# Depth-origin error in the Boltzmann–Matano analysis of a boron profile

## Problem

Boron diffuses into two silicon wafers, A and B, at the same fixed temperature for times $t_A$ = 900 s and $t_B$ = 3600 s. The source holds the surface concentration at $C_s$ = 2 × 10²⁰ cm⁻³. Write $u=C/C_s$ and let $x$ be the depth below the true surface. The model has three premises.

1. Each wafer fills $x>0$, contains no boron at $t=0$ and obeys $\partial_t u=\partial_x(D\,\partial_x u)$, where $D$ depends on concentration alone. The solution is taken to be unique.
2. The profile is smooth and has a negative slope wherever $u>0$. The dose is finite, and the flux vanishes at the deep end of the profile.
3. Depths are read from a sputter crater whose depth scale has an offset, so the reported depth is $\tilde x=x+d$. The unknown $d$ is the same at all depths and on both wafers, and $d>0$ means that the reported depths are too large. Concentrations and times carry no error.

The table gives the reported depths at which the profiles pass the levels $u_k=kh$, with $h$ = 0.1. The row $k=0$ is the foot, where the concentration reaches zero. The readings were made for the exercise and are rounded to 0.1 nm, so each is in error by at most $e$ = 0.05 nm. Parameters inferred from them belong to this model system.

| $k$ | $u_k$ | $\tilde x_A$ (nm) | $\tilde x_B$ (nm) |
|---|---|---|---|
| 0 | 0 | 155.0 | 305.0 |
| 1 | 0.1 | 143.3 | 281.6 |
| 2 | 0.2 | 131.1 | 257.2 |
| 3 | 0.3 | 118.3 | 231.7 |
| 4 | 0.4 | 105.0 | 204.9 |
| 5 | 0.5 | 90.9 | 176.8 |
| 6 | 0.6 | 76.0 | 147.0 |
| 7 | 0.7 | 60.2 | 115.4 |
| 8 | 0.8 | 43.2 | 81.5 |
| 9 | 0.9 | 24.9 | 44.9 |

**(a)** Express $D$ through the profile. Find the relative error caused by $d$, and bound it.

**(b)** Infer $d$ without assuming a form for $D$.

**(c)** Extract $D$ from wafer B, and infer $D_s$ and $m$ in the model law $D=D_s u^m$.

**(d)** Carry the errors of the data through to $d$, $m$ and $D_s$.

**(e)** Check the result by solving the diffusion equation with the inferred law.

## Solution

### (a) The inversion and its sensitivity to the origin

The substitution $x\to\lambda x$, $t\to\lambda^2t$ leaves the equation, the initial condition and the surface condition unchanged. By uniqueness, $u$ depends on $x/\sqrt t$ alone. Hence $\partial_t u=-(x/2t)\,\partial_x u$, and at fixed time

$$-\frac{x}{2t}\frac{du}{dx}=\frac{d}{dx}\left(D\frac{du}{dx}\right).$$

Integrate from the depth $x$ to the deep end, where both $u$ and the flux vanish. The profile is monotone, so it has an inverse $x(u)$, and $u$ can serve as the variable of integration on the left:

$$\frac{1}{2t}\int_0^u x(u')\,du'=-D\frac{du}{dx}.$$

This gives the Boltzmann–Matano formula,

$$D(u)=\frac{p\,u\,x_m}{2t},\qquad p=-\frac{dx}{du},\qquad x_m(u)=\frac1u\int_0^u x(u')\,du'. \tag{1}$$

Here $x_m$ is the mean of the true depth over the concentrations from 0 to $C$.

A tilde marks a quantity computed from the reported depths. Adding a constant to $x$ leaves its derivative unchanged and adds the same constant to its mean, so $\tilde p=p$ and $\tilde x_m=x_m+d$. The relative error of the extracted diffusivity is therefore

$$\delta(u)\equiv\frac{\tilde D-D}{D}=\frac{d}{x_m(u)}. \tag{2}$$

No expansion in $d$ has been made. A positive offset makes the extracted diffusivity too large at every level.

Every level $u'<u$ lies deeper than the level $u$, so $x_m(u)>x(u)$. For $0<u<1$ the depth $x(u)$ is positive, and

$$|\delta(u)|\le\frac{|d|}{x(u)}. \tag{3}$$

This bound needs no knowledge of the profile beyond $x(u)$. If the foot lies at a finite depth, both $x$ and $x_m$ tend to that depth as $u\to0$, so the right side of (3) cannot be multiplied by a constant smaller than 1.

The right side of (3) diverges at the surface, but $\delta$ stays finite. Differentiating the definition of $x_m$ gives

$$\frac{dx_m}{du}=\frac{x-x_m}{u}<0,$$

so $|\delta|$ grows with concentration and is greatest at $u=1$. The dose is the area under the profile, $Q=\int_0^\infty C\,dx=C_s\int_0^1x\,du=C_s\,x_m(1)$. At all levels, then,

$$|\delta(u)|\le\frac{|d|\,C_s}{Q}. \tag{4}$$

### (b) The offset

The true depth of a given level grows as $\sqrt t$, whatever the function $D(u)$. With $r=\sqrt{t_B/t_A}=2$, this means $\tilde x_B-d=r(\tilde x_A-d)$, or

$$d=\frac{r\,\tilde x_A-\tilde x_B}{r-1}=2\tilde x_A-\tilde x_B. \tag{5}$$

The ten rows give, in nm, 5.0, 5.0, 5.0, 4.9, 5.1, 5.0, 5.0, 5.0, 4.9 and 4.9. Their mean is $d$ = 4.98 nm. The true foot of profile B then lies at $L=\tilde x_{B,0}-d$ = 300.0 nm.

### (c) The diffusivity

At even $k$, take the slope from a central difference and the mean depth from Simpson's rule:

$$p_k=\frac{\tilde x_{k-1}-\tilde x_{k+1}}{2h},\qquad \tilde x_{m,k}=\frac{\tilde x_0+4\tilde x_1+2\tilde x_2+\dots+4\tilde x_{k-1}+\tilde x_k}{3k}. \tag{6}$$

The weights in the second formula are positive and add up to 1. An offset thus leaves $p_k$ unchanged and shifts the mean by $d$, so (2) holds for these discrete estimates too. Formula (1) gives $\tilde D$ when used with $\tilde x_m$, and $D$ when used with $x_m=\tilde x_m-d$. The results for wafer B follow.

| $k$ | $p$ (nm) | $x_m$ (nm) | $\tilde D$ (nm²/s) | $D$ (nm²/s) | $\delta$ (%) | $d/x$ (%) |
|---|---|---|---|---|---|---|
| 2 | 249.5 | 276.5 | 1.950 | 1.916 | 1.80 | 1.97 |
| 4 | 274.5 | 251.5 | 3.911 | 3.835 | 1.98 | 2.49 |
| 6 | 307.0 | 224.8 | 5.879 | 5.752 | 2.21 | 3.51 |
| 8 | 352.5 | 196.1 | 7.877 | 7.682 | 2.54 | 6.51 |

The error rises with concentration and stays below the bound (3) in each row. On wafer A every true depth is half as large, so $\delta$ doubles, reaching 5.1 % at $k=8$. An uncorrected offset therefore makes the extracted diffusivity depend on the annealing time, although the true one does not.

The law $D=D_su^m$ is a straight line in $\ln D$ against $\ln u$. The line through the outer levels, for which $u_8/u_2=4$, has

$$m=\frac{\ln(D_8/D_2)}{\ln4},\qquad \ln D_s=(1+w)\ln D_8-w\ln D_2,\qquad w=\frac{\ln(1/u_8)}{\ln 4}. \tag{7}$$

With $w$ = 0.161, the corrected values give $m$ = 1.0017 and $D_s$ = 9.606 nm²/s. The two levels not used in (7) deviate from this line by -0.04 % ($k=4$) and -0.12 % ($k=6$).

### (d) Propagation of errors

**Rounding.** Let $\Delta$ denote the error that rounding causes in a quantity. Equation (5) is linear in the readings, so

$$|\Delta d|\le\frac{r+1}{r-1}\,e=3e,$$

which is 0.15 nm. The same bound holds for the mean of the ten values, however their errors are correlated. All ten lie within $3e$ of their mean, so the data are compatible with a single offset.

From (6), $|\Delta p|\le e/h$, and $|\Delta\tilde x_m|\le e$ because the weights are positive with sum 1. To first order in $e$, the logarithmic differential of (1) is

$$\frac{\Delta D}{D}=\frac{\Delta p}{p}+\frac{\Delta\tilde x_m-\Delta d}{x_m}.$$

The term in $\Delta d$ is (2) applied to the part of the offset that remains after correction. The triangle inequality gives

$$\left|\frac{\Delta D_k}{D_k}\right|\le b_k=\frac{e}{h\,p_k}+\frac{4e}{x_{m,k}}. \tag{8}$$

For $k=2,4,6,8$ these bounds are 0.27, 0.26, 0.25 and 0.24 %. The deviations of the two inner levels from the power law are smaller than their bounds. Since (7) is linear in the logarithms,

$$|\Delta m|\le\frac{b_2+b_8}{\ln4},\qquad \left|\frac{\Delta D_s}{D_s}\right|\le(1+w)\,b_8+w\,b_2.$$

The values are 0.0037 for $m$ and 0.33 % for $D_s$. The exponent is compatible with $m=1$.

**An uncorrected offset.** Putting $\tilde D_k=D_k(1+\delta_k)$ into (7) gives

$$\tilde m-m=\frac{1}{\ln4}\ln\frac{1+\delta_8}{1+\delta_2},\qquad \frac{\tilde D_s}{D_s}=\frac{(1+\delta_8)^{1+w}}{(1+\delta_2)^{w}}.$$

The exponent would be too large by 0.0052 and $D_s$ too large by 2.66 %. Both shifts exceed the rounding bounds. The exponent responds to the variation of $\delta$ between the levels, since a common factor cancels in $D_8/D_2$.

**A stretched depth scale.** Suppose that premise 3 is widened to $\tilde x=(1+\varepsilon)x+d$, with the same $\varepsilon$ on both wafers. Equation (5) still returns $d$, because $(1+\varepsilon)x$ also grows as $\sqrt t$. After $d$ is subtracted, $p$ and $x_m$ each retain a factor $1+\varepsilon$, so $D$ is multiplied by $(1+\varepsilon)^2$ at every level. The exponent is unaffected, and these data cannot separate $\varepsilon$ from a change in $D_s$. A stretch $\varepsilon=d/L$, which displaces the foot of B as far as the offset does, would raise $D_s$ by 3.35 %. The inferred $D_s$ thus rests on the premise $\varepsilon=0$.

### (e) Check by the forward solution

Take $m=1$ and write the profile of wafer B as $u=f(s)/f(1)$, with $s=1-x/L$ and $f(0)=0$. The scale of $f$ is free, and we fix it by

$$D_s=\frac{f(1)\,L^2}{2t_B}. \tag{9}$$

The differential equation of part (a) becomes $(1-s)f'=(ff')'$, where primes denote derivatives with respect to $s$. Insert $f=a_1s+a_2s^2+\dots$ with $a_1\ne0$. The constant terms give $a_1=a_1^2$, so $a_1=1$. The terms in $s$ give $2a_2-1=6a_2$, so $a_2=-1/4$. Continuing through the terms in $s^4$ yields

$$f(s)=s-\frac{s^2}{4}+\frac{s^3}{72}+\frac{s^4}{576}+\frac{11\,s^5}{86400}+\dots$$

We keep these five terms, for which $f(1)$ = 0.76575. Inserted in (1), the truncated series returns $D_s$ at $u=1$ with a relative deviation of 1.9 × 10⁻⁴.

Equation (9) now determines $D_s$ from the foot, without a numerical derivative: $D_s$ = 9.573 nm²/s. Since $|\Delta L|\le4e$, its first-order rounding bound is $8e/L$ = 0.13 %.

Solving $f(s_k)=u_kf(1)$ predicts the readings $d+L(1-s_k)$ for wafer B and $d+L(1-s_k)/2$ for wafer A. The root-mean-square residual over all twenty readings is 0.029 nm, which is less than $e$.

The forward solution also measures the error of the rules (6). Applied to its unrounded true depths, (1), (6) and (7) return an exponent too large by 0.0012 and a $D_s$ too large by 0.27 %. Removing these biases from the results of (c) gives $m$ = 1.0005 and $D_s$ = 9.580 nm²/s. They agree with $m=1$ and with (9) within the rounding bounds of (d).

Finally, the dose of wafer B follows from

$$\frac{Q}{C_s}=\frac{L}{f(1)}\int_0^1f(s)\,ds.$$

This length is 164.8 nm, so $Q$ = 3.30 × 10¹⁵ cm⁻². By (4), the offset changes the diffusivity extracted from this profile by at most 3.02 %. At $k=8$ this is a tighter bound than (3).

The error $\delta$ rises slowly with concentration and stays below both bounds: it meets (3) at the foot, but (3) climbs steeply toward the surface, where the constant bound (4) is the tighter one. The curves show $\delta$ and $d/x$ against $u$ on a logarithmic scale for the forward solution of wafer B, with $m=1$, $d$ = 4.98 nm and $L$ = 300.0 nm. The points are the four values of $\delta$ found from the readings in (c).

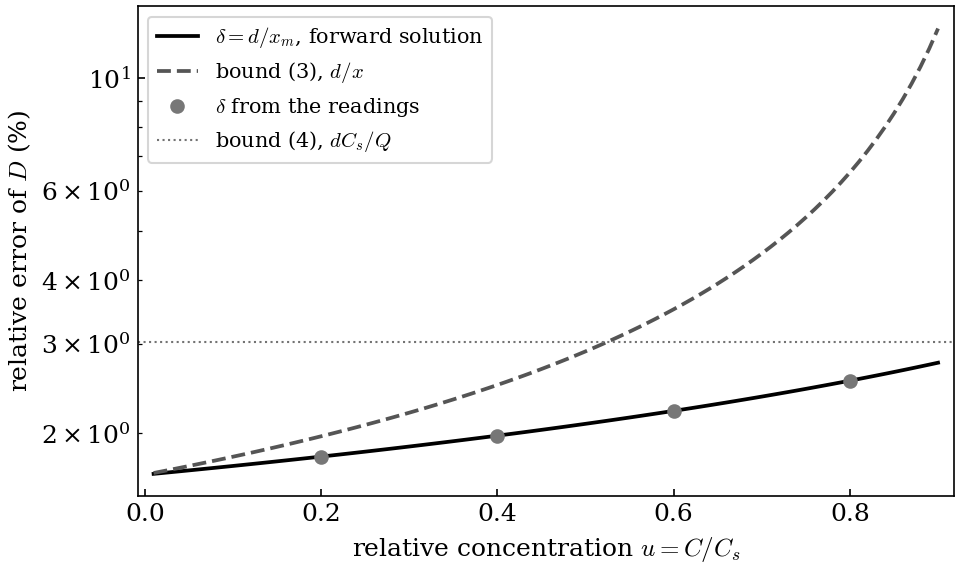

### Result

The depth offset is $d$ = 4.98 ± 0.15 nm, and the exponent is $m$ = 1.001 ± 0.004, where the limits are rounding bounds. With $m=1$, the model diffusivity is $D=D_sC/C_s$ with $D_s$ = 9.57 × 10⁻¹⁴ cm²/s, to within 0.13 %. Left uncorrected, the offset raises the diffusivity extracted from wafer B by the fraction $d/x_m$, which grows from 1.66 % at the foot to 3.02 % at the surface.